# Depth, stability and frequency of a physisorption well

A molecule at distance $z$ from a solid surface is assigned the potential energy

$$V(z)=A e^{-bz}-\frac{C}{z^3},\qquad z>0. \tag{1}$$

The first term is the Pauli repulsion and the second is the dispersion attraction.

## 1. Premises and conventions

**P1. Surface.** The solid is flat, rigid and uniform along the surface. The energy is therefore a function of $z$ alone. Since the solid does not recoil, the mass that moves along the normal is the mass $m$ of the molecule.

**P2. Molecule.** The molecule is a neutral point particle with an isotropic polarizability and no permanent multipole moments. It forms no chemical bond with the surface.

**P3. Repulsion.** The Pauli energy, the cost of overlapping the filled orbitals of the molecule with those of the solid, is taken proportional to an electron density that decays exponentially outside the solid. This gives the first term of (1), with strength $A>0$ and decay constant $b>0$.

**P4. Attraction.** The solid is a half-space $z<0$ with a local dielectric function. The molecule couples to it through its fluctuating dipole, to lowest order in the polarizability. Both are in their electronic ground states, and retardation is left out.

**P5. Sum.** The two energies add, with constant coefficients for all $z>0$, and the zero of energy lies at infinite separation.

Distances are measured from the boundary of the dielectric, and every product $bz$ refers to this origin. A position is called *stable* if it is a strict local minimum of $V$. Such a position is written $z_m$, and the *depth* of the well is $D=-V(z_m)$. The symbol $\omega$ denotes the angular frequency of small vibrations along the normal. Primes are derivatives with respect to the argument.

## 2. The attractive term

Place a dipole $\mathbf p$ at height $z$ above a dielectric of static dielectric constant $\varepsilon_s>1$. By the method of images, its reaction field is that of a dipole $r(-p_x,-p_y,p_z)$ at $-z$, where

$$r=\frac{\varepsilon_s-1}{\varepsilon_s+1}.$$

> **Predict.** With what power of $z$ does the energy vary? Does it vanish for a dipole that fluctuates about zero?

The image lies at distance $2z$, so its field at the molecule is

$$\mathbf E=\frac{r\,(p_x,\;p_y,\;2p_z)}{4\pi\varepsilon_0\,(2z)^3},$$

with $\varepsilon_0$ the vacuum permittivity. This field grows in proportion to the dipole that induces it, so the work of building up the dipole carries a factor $1/2$:

$$U=-\tfrac12\,\mathbf p\cdot\mathbf E=-\frac{r\,(p_x^2+p_y^2+2p_z^2)}{4\pi\varepsilon_0\cdot16z^3}. \tag{2}$$

The energy varies as $z^{-3}$. It is quadratic in $\mathbf p$, so it survives averaging over fluctuations of zero mean.

Equation (2) lets the solid respond instantly. For a response that depends on frequency, the nonretarded Lifshitz formula, whose conditions are those of P4, gives the energy $-C/z^3$ with

$$C=\frac{\hbar}{4\pi}\int_0^\infty\alpha(i\xi)\,\frac{\varepsilon(i\xi)-1}{\varepsilon(i\xi)+1}\,d\xi. \tag{3}$$

Here $i\xi$ is an imaginary frequency and $\alpha$ is the polarizability volume, the SI polarizability divided by $4\pi\varepsilon_0$. To evaluate (3) we add one premise, that the molecule and the solid each respond as a single oscillator, with frequencies $\omega_a$ and $\omega_1$:

$$\alpha(i\xi)=\frac{\alpha_0}{1+\xi^2/\omega_a^2},\qquad \varepsilon(i\xi)=1+\frac{\varepsilon_s-1}{1+\xi^2/\omega_1^2}.$$

Substituting the second expression into the dielectric factor gives

$$\frac{\varepsilon-1}{\varepsilon+1}=\frac{\varepsilon_s-1}{\varepsilon_s+1+2\xi^2/\omega_1^2}=\frac{r}{1+\xi^2/\omega_s^2},\qquad \omega_s=\omega_1\sqrt{\frac{\varepsilon_s+1}{2}}.$$

The integrand of (3) is then $\alpha_0r$ times a product that splits into partial fractions,

$$\frac{\omega_a^2\omega_s^2}{\omega_s^2-\omega_a^2}\left[\frac{1}{\omega_a^2+\xi^2}-\frac{1}{\omega_s^2+\xi^2}\right].$$

The two terms in the bracket integrate to $\pi/(2\omega_a)$ and $\pi/(2\omega_s)$. Their difference cancels the factor $\omega_s-\omega_a$ in the denominator and leaves

$$C=\frac{\hbar\,\alpha_0\,r}{8}\,\frac{\omega_a\omega_s}{\omega_a+\omega_s}>0. \tag{4}$$

The case $\omega_a=\omega_s$ follows by continuity. For $\omega_s\to\infty$, equation (4) tends to $\hbar\omega_a\alpha_0r/8$. Equation (2) gives the same coefficient when each $p_i^2$ is replaced by its ground-state mean for the oscillator, $2\pi\varepsilon_0\alpha_0\hbar\omega_a$.

## 3. Balance of forces

> **Predict.** Which term of (1) dominates at large $z$, and which at small $z$? Can $V$ have a lowest value?

The ratio of the repulsive term to the magnitude of the attractive term is $(A/C)z^3e^{-bz}$, which tends to zero at both ends. At large $z$ the potential approaches zero from below. At small $z$ the exponential stays below $A$ while $C/z^3$ diverges, so $V\to-\infty$. The potential (1) has no lowest value, and any well in it is a local minimum.

To locate the stationary points, differentiate:

$$V'(z)=-bAe^{-bz}+\frac{3C}{z^4}. \tag{5}$$

At a stationary point $z_0$ the outward force $bAe^{-bz}$ equals the inward force $3C/z^4$. Dividing this equality by $b$ gives

$$Ae^{-bz_0}=\frac{3C}{b\,z_0^4}. \tag{6}$$

Every derivative of the repulsive term is a multiple of $Ae^{-bz}$. Equation (6) therefore removes both $A$ and the exponential from $V$ and from all its derivatives at $z_0$. It holds at a maximum as well as at a minimum.

## 4. The depth

> **Predict.** The two forces cancel at $z_0$. Do the two energies cancel too? Use (6) to find their ratio.

Write the right side of (6) as $3/(bz_0)$ times $C/z_0^3$. The repulsive energy is thus the fraction $3/(bz_0)$ of the magnitude of the attractive energy, and the energies cancel in the single case $bz_0=3$. Inserting (6) into (1) gives

$$V(z_0)=\frac{3C}{bz_0^4}-\frac{C}{z_0^3}=-\frac{C}{z_0^3}\left(1-\frac{3}{bz_0}\right). \tag{7}$$

If the stationary point is a minimum, its depth is

$$\boxed{D=\frac{C}{z_m^3}\left(1-\frac{3}{bz_m}\right)} \tag{8}$$

The prefactor is the depth that an impenetrable wall at $z_m$ would give. The bracket is the reduction caused by the finite steepness of the repulsion, and it tends to 1 as $b\to\infty$ at fixed $z_m$ and $C$.

## 5. Curvature and stability

> **Predict.** The energy (7) is negative when $bz_0>3$. Is this enough to make the stationary point stable?

The type of a stationary point is set by how the force changes around it, so we differentiate (5):

$$V''(z)=b^2Ae^{-bz}-\frac{12C}{z^5}.$$

By (6) the first term equals $3Cb/z_0^4$ at $z_0$. Over a common denominator,

$$V''(z_0)=\frac{3Cb}{z_0^4}-\frac{12C}{z_0^5}=\frac{3C\,(bz_0-4)}{z_0^5}. \tag{9}$$

The point is a minimum for $bz_0>4$ and a maximum for $bz_0<4$. The answer to the question is no: a stationary point with $3<bz_0<4$ lies below zero energy and is nevertheless a maximum.

At $bz_0=4$ the curvature vanishes and the third derivative decides. Differentiating once more and using (6) again,

$$V'''(z_0)=-b^3Ae^{-bz_0}+\frac{60C}{z_0^6}=-\frac{3C\,(b^2z_0^2-20)}{z_0^6}. \tag{10}$$

For $bz_0=4$ this equals $12C/z_0^6$, which is positive. The point is then a horizontal inflection, with lower energy on its inner side, and is not stable. All cases are now covered, so a stationary point is a stable minimum if and only if

$$\boxed{bz_m>4} \tag{11}$$

> **Predict.** Why does the depth contain a 3 and the stability condition a 4?

Consider a small inward step of length $\delta$. To first order the outward force grows by the fraction $b\delta$. The inward force, proportional to $z^{-4}$, grows by the fraction $4\delta/z_0$. The two were equal before the step, so the net force points back outward when $b>4/z_0$. The 4 is the exponent of the attractive *force*, while the 3 in (8) comes from the exponent of the attractive *energy*.

## 6. When a well exists

Condition (11) classifies a stationary point once it has been found. To learn whether given constants $A$, $b$ and $C$ produce one, introduce the dimensionless quantities

$$x=bz,\qquad \lambda=\frac{A}{Cb^3}.$$

The potential becomes $V=Cb^3(\lambda e^{-x}-x^{-3})$. Its shape is fixed by the single number $\lambda$, while $1/b$ and $Cb^3$ set the scales of length and energy. Equation (5) becomes

$$V'(z)=\frac{3C}{z^4}\left[1-\frac{\lambda}{3}f(x)\right],\qquad f(x)=x^4e^{-x},$$

so the stationary points are the solutions of

$$f(x)=\frac{3}{\lambda}. \tag{12}$$

> **Predict.** How many positive solutions can (12) have? What happens to them as the repulsion is weakened?

The derivative is $f'(x)=x^3(4-x)e^{-x}$. Hence $f$ rises strictly from zero to its maximum $4^4e^{-4}$ at $x=4$, and then falls strictly towards zero. The level $3/\lambda$ is crossed twice if it lies below this maximum, that is, if

$$\lambda>\lambda_c=\frac{3e^4}{4^4}. \tag{13}$$

The threshold is $\lambda_c$ = 0.640. One crossing, $x_b=bz_b$, lies below 4 and is by (9) the top of a barrier. The other, $x_m=bz_m$, lies above 4 and is the single minimum.

Lowering $\lambda$ raises the level $3/\lambda$, so the two crossings approach each other. At $\lambda=\lambda_c$ they merge into the inflection at $x=4$. For $\lambda<\lambda_c$ the slope $V'$ is positive everywhere, and the force points towards the solid at every distance.

To compute $x_m$, take the logarithm of (12):

$$x=g(x),\qquad g(x)=\ln\frac{\lambda}{3}+4\ln x. \tag{14}$$

For $4\le x<x_m$ we have $f(x)>3/\lambda$, which is the same as $g(x)>x$. Since $g$ is increasing, we also have $g(x)<g(x_m)=x_m$. Repeated application of $g$, starting from 4, therefore gives a rising sequence bounded by $x_m$. Its limit is a solution of (14) above 4, and so it is $x_m$.

## 7. The inner barrier

> **Predict.** Suppose that a well exists. Must a slow molecule arriving from far away be turned back by the repulsion?

Equation (7) applies to the maximum too, and gives

$$V(z_b)=\frac{C}{z_b^3}\left(\frac{3}{x_b}-1\right). \tag{15}$$

The barrier top lies above zero when $x_b<3$. Because $f$ increases on this side of its maximum, that condition is equivalent to $3/\lambda<f(3)$, or

$$\lambda>\lambda_*=\frac{e^3}{3^3}.$$

This second threshold is $\lambda_*$ = 0.744. At $\lambda=\lambda_*$ the minimum lies at the solution of $f(x)=f(3)$ above 4, which is $x_*$ = 5.20. There are thus three regimes:

| Range of $\lambda$ | Minimum | Barrier top |
|---|---|---|
| $\lambda\le\lambda_c$ | none | none |
| $\lambda_c<\lambda\le\lambda_*$ | $4<x_m\le x_*$ | at or below zero |
| $\lambda>\lambda_*$ | $x_m>x_*$ | above zero |

In the middle regime a classical molecule arriving with positive energy passes over the barrier, although a stable minimum exists. In the last regime it is reflected if its energy is below $V(z_b)$. In either regime, a classical molecule that starts at $z>z_b$ with energy below both zero and $V(z_b)$ has a turning point on each side of $z_m$ and stays in the well.

The three regimes can be seen in the reduced potential $V/(Cb^3)=\lambda e^{-x}-x^{-3}$, plotted for five equally spaced values of $\lambda$ from 0.588 to 0.796, which include both thresholds. The lowest curve has no well, and the curve for $\lambda_c$ has a horizontal inflection at $x=4$. As $\lambda$ grows further, a barrier and a minimum separate to either side of $x=4$, and the barrier top rises through zero energy at $\lambda_*$.

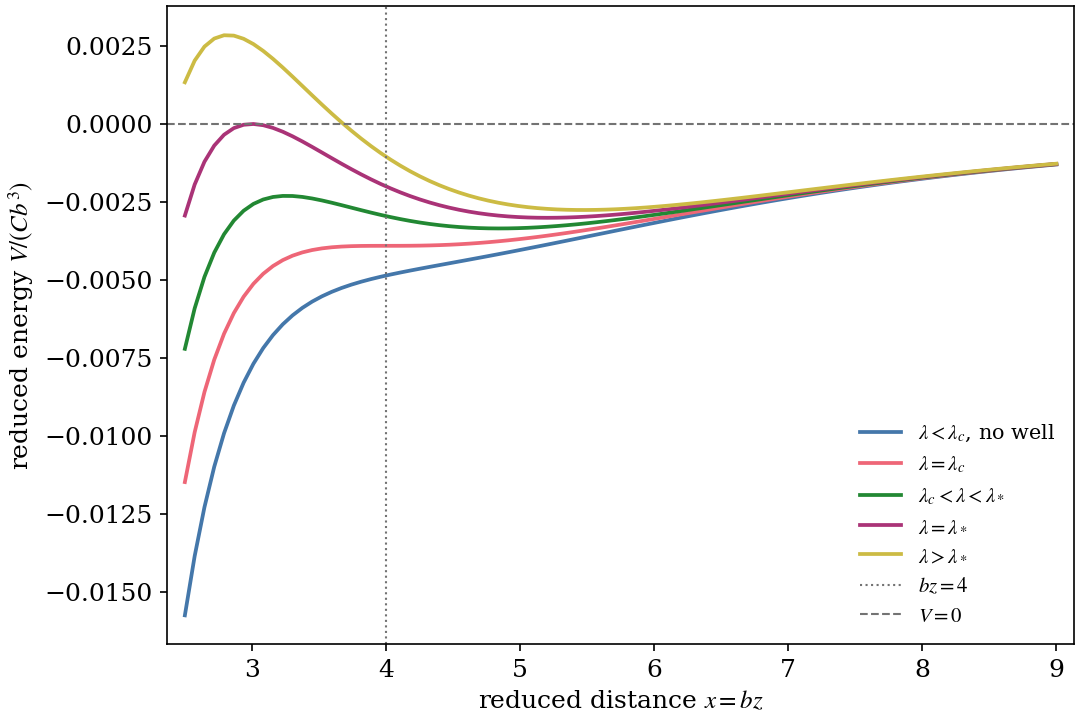

## 8. The vibration frequency

Let $u=z-z_m$ be the displacement from the minimum. The linear term of the Taylor series vanishes there, so

$$V=-D+\tfrac12V''(z_m)\,u^2+\tfrac16V'''(z_m)\,u^3+\dots$$

The harmonic approximation keeps the terms through $u^2$.

> **Predict.** Which of $z_m$, $D$ and $\omega$ change if the mass changes while the potential stays the same?

Newton's law reads $m\ddot u=-V''(z_m)\,u$. Its solutions are sinusoidal with $m\omega^2=V''(z_m)$, and (9) gives

$$\boxed{m\omega^2=\frac{3C\,(bz_m-4)}{z_m^5}} \tag{16}$$

The mass appears in neither (6) nor (8), so $z_m$ and $D$ are unchanged, while $\omega$ varies as $m^{-1/2}$. As $bz_m$ falls towards 4 at fixed $b$ and $C$, the frequency tends to zero but the depth tends to the finite value $Cb^3/4^4$. The well is lost by merging with the inner barrier, while its bottom is still below zero energy.

Quantizing the quadratic potential gives the levels $E_n=-D+\hbar\omega(n+\tfrac12)$, with $n=0,1,2,\dots$ In this approximation the binding energy of the lowest level and its root-mean-square displacement are

$$D_0=D-\tfrac12\hbar\omega,\qquad u_0=\sqrt{\frac{\hbar}{2m\omega}}. \tag{17}$$

The first omitted term is measured by its ratio to the quadratic term. From (9) and (10), the magnitude of this ratio is

$$\eta(u)=\frac{|V'''(z_m)\,u|}{3V''(z_m)}=\frac{|x_m^2-20|}{3\,(x_m-4)}\,\frac{|u|}{z_m}. \tag{18}$$

For a fixed displacement, $\eta$ diverges as $x_m\to4$. The range of amplitudes in which the cubic term is a small correction therefore shrinks to zero at the stability limit.

## 9. How depth and frequency are linked

> **Predict.** At fixed $b$ and $C$, does a larger $A$ move the minimum inward or outward? Does the well become deeper or shallower?

A larger $A$ lowers the level $3/\lambda$. The minimum lies on the falling side of $f$, so it moves outward. Putting $z_m=x_m/b$ in (8) and differentiating,

$$D=Cb^3\,\frac{x_m-3}{x_m^4},\qquad \frac{dD}{dx_m}=-3Cb^3\,\frac{x_m-4}{x_m^5}<0.$$

The well becomes shallower. Condition (11) also confines the bracket in (8) between $1/4$ and 1, so every stable well obeys

$$\frac{C}{4z_m^3}<D<\frac{C}{z_m^3}.$$

> **Predict.** If $D$, $b$ and $m$ are prescribed, can the frequency be made as high as we please by choosing $A$ and $C$?

Divide (16) by $b^2$ times (8). The constant $C$ cancels, leaving

$$\frac{m\omega^2}{b^2D}=\frac{3\,(x_m-4)}{x_m(x_m-3)}=\frac13-\frac{(x_m-6)^2}{3x_m(x_m-3)}.$$

The second form follows from $x(x-3)-(x-6)^2=9(x-4)$. The subtracted term cannot be negative for $x_m>4$, so the frequency has a ceiling:

$$\omega\le b\sqrt{\frac{D}{3m}}, \tag{19}$$

with equality at $bz_m=6$.

## 10. The result and its range

Under P1 to P5, the potential (1) has a stable minimum if and only if $A/(Cb^3)>3e^4/4^4$. The minimum is the solution of (6) with $bz_m>4$, and its depth is (8). Equation (16) gives the frequency in the limit of small amplitude, and (17) rests on the harmonic approximation. These results describe motion on the outer side of the barrier, $z>z_b$. The single-oscillator premise enters through the value (4) of $C$, and Sections 3 to 9 hold for any positive $C$.

## 11. Numerical illustration: SiH₄ on hydrogen-terminated silicon

We represent SiH₄ by the particle of P2, with a given mass of 32.1 amu. The substrate is a half-space with the static dielectric constant of silicon, $\varepsilon_s$ = 11.7 (compiled value at 300 K, Ioffe Institute). The hydrogen termination is modelled as a chemically inert wall that is described by $A$ and $b$ and adds no dielectric response of its own.

The remaining five quantities are assumed parameters, so the results below belong to this model and are not measured properties of the real surface.

| Assumed parameter | Value |
|---|---|
| Polarizability volume $\alpha_0$ | 5 Å³ |
| Oscillator energy of the molecule, $\hbar\omega_a$ | 10 eV |
| Oscillator energy of the solid, $\hbar\omega_1$ | 4 eV |
| Repulsion strength $A$ | 150 eV |
| Decay constant $b$ | 3 Å⁻¹ |

**Attraction.** The image factor is $r$ = 0.843, and $\hbar\omega_s$ = 10.1 eV. Equation (4) gives $C$ = 2.64 eV Å³. The energy scale is then $Cb^3$ = 71.4 eV, and $\lambda$ = 2.10.

> **Predict.** Which regime of Section 7 is this? On which side of $x_*$ will the minimum lie, and what is the sign of the barrier energy?

**Stationary points.** Since $\lambda>\lambda_*$, there is a well with $x_m>x_*$ behind a barrier of positive energy. The two solutions of (12) are $x_b$ = 1.65 and $x_m$ = 7.92. The barrier lies at $z_b$ = 0.551 Å, where (15) gives 12.9 eV. The minimum lies at $z_m$ = 2.64 Å and satisfies $bz_m>4$. By (13), it persists at these values of $b$ and $C$ as long as $A$ exceeds 45.7 eV.

**Depth.** At the minimum the attractive energy has magnitude $C/z_m^3$ = 143.5 meV. The repulsion cancels the fraction $3/x_m$ = 0.379 of it, or 54.3 meV. Equation (8) gives $D$ = 89.2 meV.

> **Predict.** Use $D$, $b$ and $m$ in (19) to set an upper limit on $\hbar\omega$ before evaluating the curvature.

**Frequency.** The upper limit is 5.90 meV. Equation (16) gives the force constant $m\omega^2$ = 3.88 N/m. The vibration frequency is thus $\omega/2\pi$ = 1.36 × 10¹² Hz, and the quantum $\hbar\omega$ = 5.61 meV lies below the limit.

**Lowest level.** By (17), the root-mean-square displacement is $u_0$ = 0.108 Å. At that displacement, (18) puts the cubic term at 15% of the quadratic term. The zero-point energy is 2.81 meV, so in the harmonic approximation the model molecule is bound by $D_0$ = 86.3 meV.